A planar octagon of carbon-like sites holds eight π electrons in a singlet. In this Hückel model, alternating the hoppings about a fixed mean of 2.5 eV opens the gap. A magnetic field adds only phases to the hoppings; $\Phi_0=h/e$. Spectroscopy probes level gaps and magnetometry probes ring currents, here paramagnetic. Panel (a) estimates the current from energies at flux $0$ and $\pm h$, scaled to 1 T; panel (b) gives the limit $h\to0$.

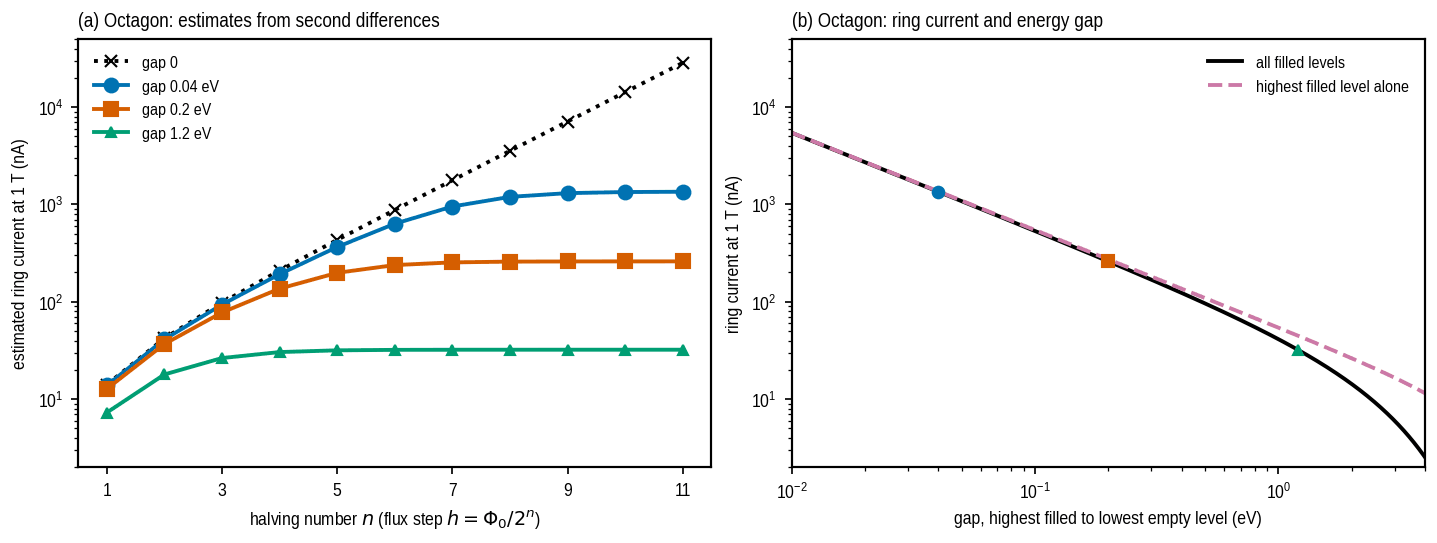

**1. What energy law produces the dotted line in (a)?**

From $n=7$ to $n=11$ the estimate grows about sixteenfold, doubling at each halving of $h$. A second difference divided by $h^2$ does this when the energy varies as $-|\Phi|$. At zero gap the energy has a cusp, and no linear response exists.

**2. How does a small gap set the current?**

At the left edge of (b), current times gap is about 55 nA eV, and the slope of −1 preserves this product. Flux couples the two frontier levels with a strength proportional to $\Phi$, so the energy falls as $\Phi^2/\text{gap}$. The current therefore goes as $1/\text{gap}$.

**3. A π current of 20 nA is inferred. Does the highest filled level suffice to find the gap?**

No. Read across (b) at 20 nA: the dashed curve overestimates the gap by roughly 0.9 eV. The three lower levels carry an opposing, diamagnetic current of about 12 nA, negligible beside thousands but not beside 20. Even the solid curve returns an orbital gap; with electron repulsion, left out here, an optical gap need not equal it.

**4. Could field dependence reveal a small gap without calibrated currents?**

In principle. In (a), orange reaches half its plateau near $n=4$, blue near $n=6$. About 2.2 halvings separate them, a factor $2^{2.2}\approx4.6$, close to their gap ratio of 5. The crossover flux thus measures the gap. But with an area of 0.0946 nm², $\Phi_0/2^6$ requires nearly 700 T; at laboratory fields, only the plateau is accessible for these gaps.